# Pull-in angle and voltage of a torsional actuator

## The model and the result

A see-saw accelerometer is a plate suspended on torsion springs above a substrate, with its centre of mass off the axis. An acceleration normal to the substrate tilts the plate. In self-test, a voltage on an electrode under one arm produces the tilt instead. We seek the largest tilt that a voltage can hold in stable equilibrium, and the voltage at which this equilibrium is lost. That loss is called pull-in.

The plate is a rigid conductor. Its axis lies in its lower face and is fixed at a height $g$ above the electrode plane. The driven arm extends from the axis, $s=0$, to its edge, $s=L$, and has width $w$ along the axis. The electrode lies under the whole of this arm and is connected to a source of voltage $V$. The plate and all other conductors are grounded. The gap has permittivity $\varepsilon_0$, and the fringing field outside the region between arm and electrode is omitted.

The angle $\theta$ is positive when the driven arm moves toward the electrode. The springs exert the torque $-k_t\theta$. The voltage is raised quasi-statically from zero, and no acceleration acts unless one is stated. We use the dimensionless quantities

$$
x=\frac{L\theta}{g},\qquad \delta=\frac{g}{L},\qquad \lambda=\frac{V^2}{V_0^2},\qquad V_0=\sqrt{\frac{k_t g^3}{\varepsilon_0 wL^3}} . \tag{1}
$$

"Small angles" means the limit $\delta\to0$ at fixed $x$, so that $\theta=\delta x\to0$. In this limit $x$ is the fraction of the gap closed at the edge, and contact occurs at $x=1$. A prime denotes the derivative of a function with respect to its own argument.

The result to be derived is

$$
\theta_{\mathrm{PI}}=0.4404\,\frac{g}{L},\qquad V_{\mathrm{PI}}=0.9096\,\sqrt{\frac{k_t g^3}{\varepsilon_0 wL^3}} . \tag{2}
$$

The first derivation adds up the electrostatic pressure on the plate and balances torques. The second finds the field energy of a wedge and asks when the energy of plate, capacitor and source ceases to have a minimum.

## First derivation: pressure and torque balance

### The electrostatic torque

Divide the arm into strips of width $ds$ parallel to the axis. At small angles the gap under the strip at $s$ is $g-s\theta$. Treat each strip as part of a parallel-plate capacitor, so that the field at its surface has magnitude $E=V/(g-s\theta)$. A conductor in electrostatic equilibrium is pulled toward the field region by the pressure $\varepsilon_0E^2/2$. The strip has area $w\,ds$ and lever arm $s$, so the total torque is

$$
T=\frac{\varepsilon_0 wV^2}{2}\int_0^L\frac{s\,ds}{(g-s\theta)^2}
=\frac{\varepsilon_0 wL^2V^2}{2g^2}\,h(x),\qquad
h(x)=\int_0^1\frac{\xi\,d\xi}{(1-x\xi)^2}, \tag{3}
$$

where $\xi=s/L$. The substitution $u=1-x\xi$ gives

$$
h(x)=\frac{1}{x^2}\int_{1-x}^{1}\frac{1-u}{u^2}\,du=\frac{f(x)}{x^2},\qquad
f(x)=\frac{x}{1-x}+\ln(1-x). \tag{4}
$$

From the integral in (3), $h(0)=1/2$. Differentiation under the integral sign gives

$$
h'(x)=2\int_0^1\frac{\xi^2\,d\xi}{(1-x\xi)^3},\qquad
h''(x)=6\int_0^1\frac{\xi^3\,d\xi}{(1-x\xi)^4}.
$$

Both are positive for $x<1$. At fixed voltage the electrostatic torque is therefore an increasing, convex function of the angle, while the spring torque is linear.

### Equilibrium and stability

Equilibrium requires $k_t\theta=T$. With $\theta=gx/L$ and the definitions (1), this reads

$$
x=\frac{\lambda}{2}\,h(x),\qquad\text{or}\qquad \lambda(x)=\frac{2x}{h(x)}=\frac{2x^3}{f(x)} . \tag{5}
$$

Since $h>0$, no equilibrium has negative $x$, whichever the sign of $V$.

Displace the plate from an equilibrium by a small angle $\Delta\theta$ at fixed voltage. The net torque is $-k_{\mathrm{eff}}\Delta\theta$, with $k_{\mathrm{eff}}=k_t-\partial T/\partial\theta$, and it is restoring when $k_{\mathrm{eff}}>0$. Equation (3) gives $\partial T/\partial\theta=k_t\lambda h'/2$. Eliminating $\lambda$ with (5),

$$
\frac{k_{\mathrm{eff}}}{k_t}=1-\frac{xh'}{h}=\frac{D(x)}{h(x)},\qquad D(x)=h-xh' . \tag{6}
$$

The same function fixes the slope of the equilibrium curve, because (5) gives $d\lambda/dx=2D/h^2$. An equilibrium is thus stable where the voltage needed to hold it rises with the angle, and unstable where that voltage falls.

### The point of pull-in

From (4), $f'=x/(1-x)^2$, and therefore

$$
D(x)=\frac{3f-xf'}{x^2}=\frac{1}{x^2}\left[3\ln(1-x)+\frac{x(3-4x)}{(1-x)^2}\right].
$$

This function starts at $D(0)=1/2$ and tends to $-\infty$ as $x\to1$. It decreases strictly in between, since $D'=-xh''<0$. It has consequently one zero, $x_{\mathrm{PI}}$, in the interval $0<x<1$, determined by

$$
3\ln(1-x)+\frac{x(3-4x)}{(1-x)^2}=0 . \tag{7}
$$

Numerical solution gives $x_{\mathrm{PI}}=0.44042$. At this root $3f=xf'$, so $f=x^2/[3(1-x)^2]$, and the logarithm can be eliminated from (5):

$$
\lambda_{\mathrm{PI}}=6x_{\mathrm{PI}}(1-x_{\mathrm{PI}})^2=0.82745,\qquad
\sqrt{\lambda_{\mathrm{PI}}}=0.90964. \tag{8}
$$

The curve $\lambda(x)$ rises from zero to this maximum and falls back to zero as $x\to1$. For $0<\lambda<\lambda_{\mathrm{PI}}$ there are two equilibria, a stable one below $x_{\mathrm{PI}}$ and an unstable one above it. They merge at $\lambda_{\mathrm{PI}}$. For $\lambda>\lambda_{\mathrm{PI}}$ the electrostatic torque exceeds the spring torque at every angle before contact, and the plate turns until its edge reaches the electrode. Restoring dimensions with $\theta_{\mathrm{PI}}=x_{\mathrm{PI}}\,g/L$ and $V_{\mathrm{PI}}=V_0\sqrt{\lambda_{\mathrm{PI}}}$ gives (2).

## Second derivation: field energy and loss of a minimum

### The capacitance of the wedge

Take a finite angle $\theta>0$, with the edge not yet touching. The plane of the plate meets the electrode plane along a line at the distance $r_0=g/\sin\theta$ from the axis, measured along the plate. Introduce polar coordinates $(r,\varphi)$ about this line, with the electrode at $\varphi=0$ and the plate at $\varphi=\theta$. The arm occupies $r_0-L<r<r_0$.

We omit fringing by confining the field to this annular sector, with no flux through its two bounding arcs. The potential

$$
\Phi=V\left(1-\frac{\varphi}{\theta}\right)
$$

satisfies Laplace's equation, takes the required values on both conductors, and has zero normal derivative on the arcs. By the uniqueness theorem it is the solution in the sector. The field lines are circular arcs, and the field has magnitude $V/(r\theta)$. The stored energy is

$$
\frac12CV^2=\frac{\varepsilon_0w}{2}\int_{r_0-L}^{r_0}\int_0^\theta\frac{V^2}{r^2\theta^2}\,r\,d\varphi\,dr
=\frac{\varepsilon_0wV^2}{2\theta}\ln\frac{r_0}{r_0-L},
$$

which identifies the capacitance as

$$
C(\theta)=-\frac{\varepsilon_0w}{\theta}\ln\left(1-\frac{L\sin\theta}{g}\right). \tag{9}
$$

The field line leaving the plate at $s$ lands on the electrode plane at the distance $r_0\cos\theta-(r_0-s)=s-g\tan(\theta/2)$ from the point beneath the axis. The base of the sector is therefore displaced from the electrode by the fraction $\delta\tan(\delta x/2)$ of its length, which vanishes in the small-angle limit.

Put $C_0=\varepsilon_0wL/g$. Since $L\sin\theta/g=x-\delta^2x^3/6+O(\delta^4)$, equation (9) becomes, at fixed $x<1$,

$$
\frac{C}{C_0}=c(x)-\frac{\delta^2x^2}{6(1-x)}+O(\delta^4),\qquad
c(x)=-\frac{\ln(1-x)}{x}=\sum_{n=0}^{\infty}\frac{x^n}{n+1}. \tag{10}
$$

In the small-angle limit $C=C_0\,c(x)$.

### The energy of plate, capacitor and source

Treat the electrode charge $Q$ as a second coordinate, independent of $\theta$. A source that delivers the charge $Q$ at constant voltage loses the energy $VQ$. The potential energy of the whole system is then

$$
G(\theta,Q)=\frac12k_t\theta^2+\frac{Q^2}{2C(\theta)}-VQ . \tag{11}
$$

Let the plate have moment of inertia $J$ and viscous damping coefficient $\gamma>0$, and let the charge flow through a series resistance $R_s>0$. The equations of motion are $J\ddot\theta+\gamma\dot\theta=-\partial G/\partial\theta$ and $R_s\dot Q=-\partial G/\partial Q$. They imply

$$
\frac{d}{dt}\left(G+\frac12J\dot\theta^2\right)=-\gamma\dot\theta^2-R_s\dot Q^2\le0 .
$$

The total energy falls whenever the plate or the charge moves. A strict local minimum of $G$ is therefore stable. A saddle is unstable, because there are states of lower $G$ arbitrarily near it, and a system released from one of them cannot return.

The stationary points of (11) satisfy

$$
Q=CV,\qquad k_t\theta=\frac{Q^2C'}{2C^2}=\frac12V^2C' . \tag{12}
$$

With subscripts denoting partial derivatives, the elements of the Hessian matrix are

$$
G_{QQ}=\frac1C,\qquad G_{\theta Q}=-\frac{QC'}{C^2},\qquad
G_{\theta\theta}=k_t-\frac{Q^2C''}{2C^2}+\frac{Q^2C'^2}{C^3}.
$$

Since $G_{QQ}>0$, a stationary point is a minimum when the determinant is positive and a saddle when it is negative. The terms in $C'^2$ cancel in the determinant, and (12) removes $Q$ and $V$:

$$
G_{\theta\theta}G_{QQ}-G_{\theta Q}^2=\frac1C\left(k_t-\frac12V^2C''\right)
=\frac{k_t}{C}\left(1-\frac{\theta C''}{C'}\right).
$$

The minimum is thus lost where the last bracket changes sign from positive to negative. At that angle

$$
C'(\theta)=\theta\,C''(\theta),\qquad\text{at the voltage}\qquad V^2=\frac{2k_t\theta}{C'(\theta)} . \tag{13}
$$

In the small-angle limit these conditions are $c'=xc''$ and $\lambda=2x/c'$.

### Solution by series, with bounds

Inserting the series (10) term by term,

$$
c'-xc''=\sum_{n=1}^{\infty}\frac{n(2-n)}{n+1}\,x^{n-1}=\frac12-P(x).
$$

The term $n=1$ supplies the constant, the term $n=2$ vanishes, and the remaining terms all have the same sign. The pull-in condition becomes

$$
P(x)=\sum_{n=3}^{\infty}\frac{n(n-2)}{n+1}\,x^{n-1}
=\frac34x^2+\frac85x^3+\frac52x^4+\dots=\frac12 . \tag{14}
$$

All coefficients are positive, so $P$ increases strictly from zero, and it diverges as $x\to1$. Equation (14) therefore has one root. The stationary points below it are minima and those above it are saddles. The derivative of $2x/c'$ has the sign of $1/2-P$, so the root also marks the largest voltage at which a stationary point exists.

Let $P_N$ be the sum in (14) cut off after $n=N$. Because $P_N<P$, the root $x_N^+$ of $P_N=1/2$ is an upper bound on the pull-in position. For a lower bound, note that each coefficient is smaller than $n$, so that

$$
P-P_N<\sum_{n=N+1}^{\infty}nx^{n-1}=\frac{x^N(N+1-Nx)}{(1-x)^2}=B_N(x).
$$

The root $x_N^-$ of $P_N+B_N=1/2$ lies below the pull-in position. The bound $B_N$ tends to zero uniformly on every closed subinterval of $0\le x<1$, so the two roots converge to the same limit.

The voltage follows in the same way. Let $c_N$ be the series (10) cut off after $n=N$. The function $2x/c_N'$ has its maximum at $x_N^+$, with the value $\lambda_N=2x_N^+/c_N'(x_N^+)$. Since $c_N'<c'$, this is an upper bound on $\lambda_{\mathrm{PI}}$, and it converges to $\lambda_{\mathrm{PI}}$ as $N$ grows.

| $N$ | $x_N^-$ | $x_N^+$ | $\sqrt{\lambda_N}$ |
|---|---|---|---|
| 4 | 0.40804 | 0.55303 | 0.94698 |
| 6 | 0.43281 | 0.46087 | 0.91528 |
| 10 | 0.44010 | 0.44151 | 0.90984 |
| 15 | 0.44042 | 0.44045 | 0.90965 |
| 20 | 0.44042 | 0.44042 | 0.90964 |

The last row gives $\theta_{\mathrm{PI}}=0.4404\,g/L$ and $V_{\mathrm{PI}}=0.9096\,V_0$. This is (2), obtained without the pressure on the plate or equation (7).

The closed form (5) is compared in the figure with the truncated series $\lambda=2x/c_N'$, each plotted as the voltage $V/V_0=\sqrt{\lambda}$ that holds the plate at $x$ in the small-angle limit. The closed form rises along the stable branch to its maximum, $V/V_0=0.9096$ at $x_{\mathrm{PI}}=0.4404$, and falls along the unstable branch. The series curves lie above it and depart from it most near contact, but their maxima approach the point of pull-in quickly as $N$ grows.

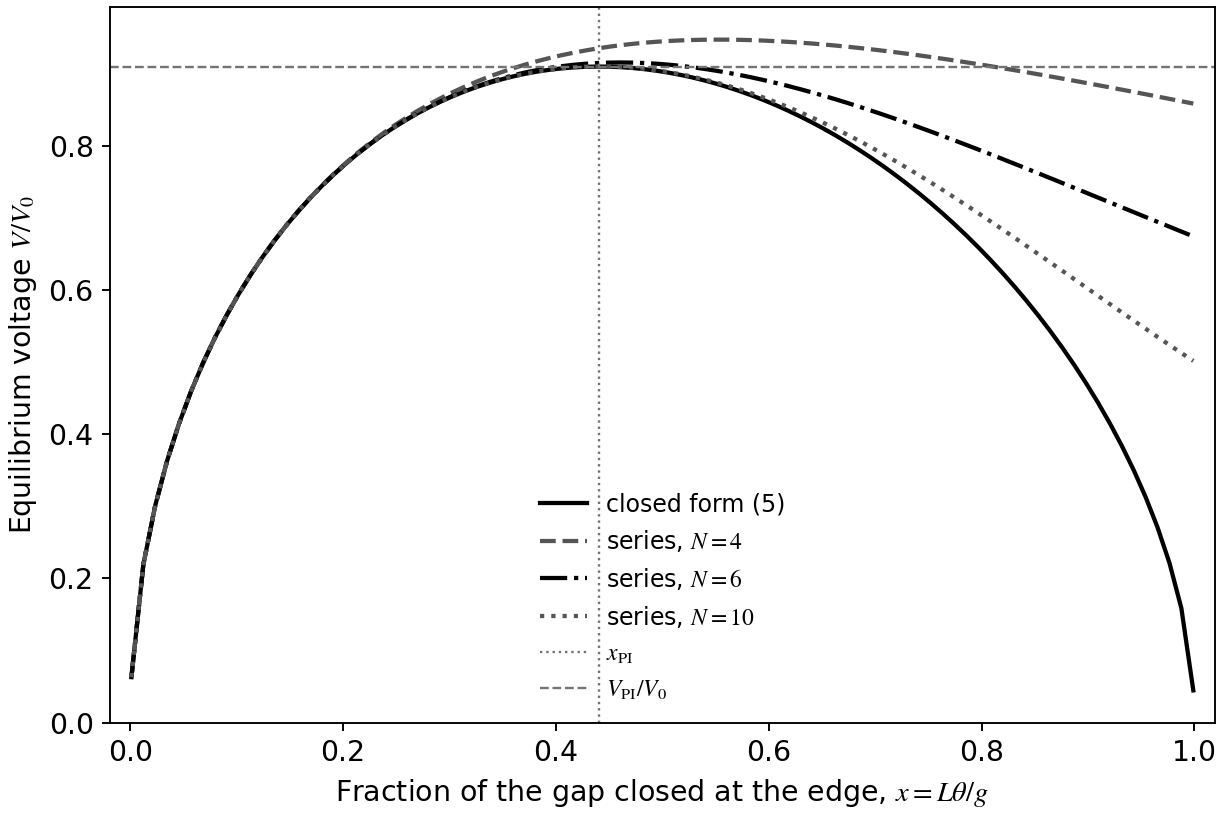

## Consequence for self-test

Let $S$ be the mass of the plate multiplied by the distance of its centre of mass from the axis, measured along the plate. At small angles an acceleration $a$ normal to the substrate produces the torque $Sa$, where $a$ is counted positive when it turns the driven arm toward the electrode. A self-test deflection $\theta$ therefore imitates the acceleration $a_{\mathrm{eq}}=k_t\theta/S$ acting on the unbiased sensor. Stable static self-test covers accelerations below

$$
a_{\mathrm{PI}}=x_{\mathrm{PI}}\,\frac{k_tg}{SL}.
$$

Consider a model sensor with the assumed parameters $L$ = 300 µm, $w$ = 400 µm, $g$ = 2 µm, $k_t$ = 5 × 10⁻⁸ N m per radian and $S$ = 2.5 × 10⁻¹³ kg m. For this model $\theta_{\mathrm{PI}}$ = 0.00294 rad, $V_{\mathrm{PI}}$ = 1.86 V and $a_{\mathrm{PI}}$ = 587 m/s². The stable root of (5) and the stiffness (6) give the following operating points.

| $V/V_{\mathrm{PI}}$ | $V$ (V) | $x$ | $a_{\mathrm{eq}}$ (m/s²) | $k_{\mathrm{eff}}/k_t$ |
|---|---|---|---|---|
| 0.5 | 0.930 | 0.0558 | 74.4 | 0.922 |
| 0.7 | 1.30 | 0.120 | 160 | 0.820 |
| 0.9 | 1.67 | 0.241 | 321 | 0.586 |
| 0.99 | 1.84 | 0.374 | 499 | 0.233 |

If a steady acceleration acts during the test, (5) becomes $x=\lambda h/2+\beta$, with $\beta=SaL/(k_tg)$. The pull-in value of $\lambda$ is now the maximum of $2(x-\beta)/h$ over $x$. The derivative with respect to $x$ vanishes at the maximum, so at $\beta=0$ we have $d\lambda_{\mathrm{PI}}/d\beta=-2/h(x_{\mathrm{PI}})=-\lambda_{\mathrm{PI}}/x_{\mathrm{PI}}$. Since $\beta/x_{\mathrm{PI}}=a/a_{\mathrm{PI}}$, to first order in $a$

$$
V_{\mathrm{PI}}(a)=V_{\mathrm{PI}}(0)\left(1-\frac{a}{2a_{\mathrm{PI}}}\right). \tag{15}
$$

An acceleration of 10 m/s² lowers the pull-in voltage of the model sensor by 0.85 %.

## What each route assumes

**Shared premises.** Both routes take a rigid plate with a fixed axis, so that one angle describes the mechanics. Both take a linear spring that is relaxed when the plate is parallel to the electrode. The electrode extends from the axis to the edge, the gap has uniform permittivity and holds no charge, and fringing is omitted. The source fixes the voltage, which is raised slowly enough for the plate to follow the stable equilibrium. Equation (2) further requires small angles and zero external torque.

**The torque route.** This route needs the field at every point of the plate. It takes that field from the local parallel-plate formula, so the small-angle premise enters at the first step, together with the pressure law for a conductor. Its stability test is the sign of the torque after a small rotation, with the electrode held at $V$ throughout. It uses neither a capacitance nor an energy function.

**The energy route.** This route needs one function, $C(\theta)$, and assumes that the charge is proportional to the potential difference at each angle. Its stability test allows angle and charge to vary independently and assumes positive damping and resistance. The values of $J$, $\gamma$ and $R_s$ do not enter the threshold. The Hessian determinant was obtained without the form of $C(\theta)$. For any twice-differentiable capacitance with $C'>0$ acting against a linear spring, a stationary point is therefore a minimum where $C'-\theta C''$ is positive and a saddle where it is negative. The geometry enters through the confinement of the field to the sector, and the small-angle premise enters afterwards, as the limit of (10). The series solution requires $x<1$, which holds at every angle before contact.

**Why they agree.** The limiting capacitance in (10) can be written as $c(x)=\int_0^1d\xi/(1-x\xi)$. Differentiating under the integral sign and comparing with (3) gives $c'=h$. The moment of the pressure is therefore equal to $\tfrac12V^2C'$, and $D=1/2-P$. Equations (7) and (14) are the closed form and the power series of the same condition, and the effective stiffness vanishes at the angle where the energy loses its minimum.